A one-dimensional model has one occupied harmonic-oscillator orbital $\varphi_0$ and contact exchange $V$. Compression replaces $V$ by a low-rank operator that is exact on every combination of the orbitals used to build it. Elsewhere it loses attraction, measured by $D=V_{\rm compressed}-V$ and drawn in units of $|V_{00}|=|\langle\varphi_0|V|\varphi_0\rangle|$.

Operator A is built from $\varphi_0$ alone, operator B from $\varphi_0$ and $\eta=\chi_1+s\chi_2$, where $\chi_1,\chi_2$ are the next two oscillator orbitals.

1. Find $s$.
2. By what factor does including $\eta$ reduce the loss for pure $\chi_1$?

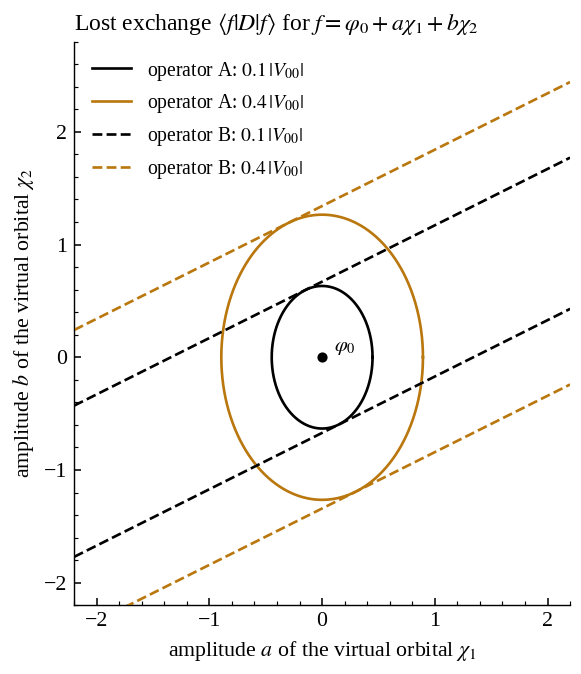

**Solution**

1. For B, $D\varphi_0=D\eta=0$. Adding any multiple of $\eta$ to $f$ therefore leaves the loss unchanged, so B's contours run along $(a,b)\propto(1,s)$. The upper black dashed line climbs from $b\approx-0.4$ at the left edge to $1.8$ at the right:

$$s\approx\frac{1.8+0.4}{4.4}=0.5.$$

2. Since $D\varphi_0=0$, the loss on the line $b=0$ is $a^2\langle\chi_1|D|\chi_1\rangle$. The black contours, which mark equal loss, cross it at $a\approx0.45$ for A and $1.35$ for B. The reduction factor is

$$\left(\frac{1.35}{0.45}\right)^2\approx9.$$

Where a dashed line touches the ellipse of its own colour, both operators lose the same amount: for that mixture, including $\eta$ gains nothing.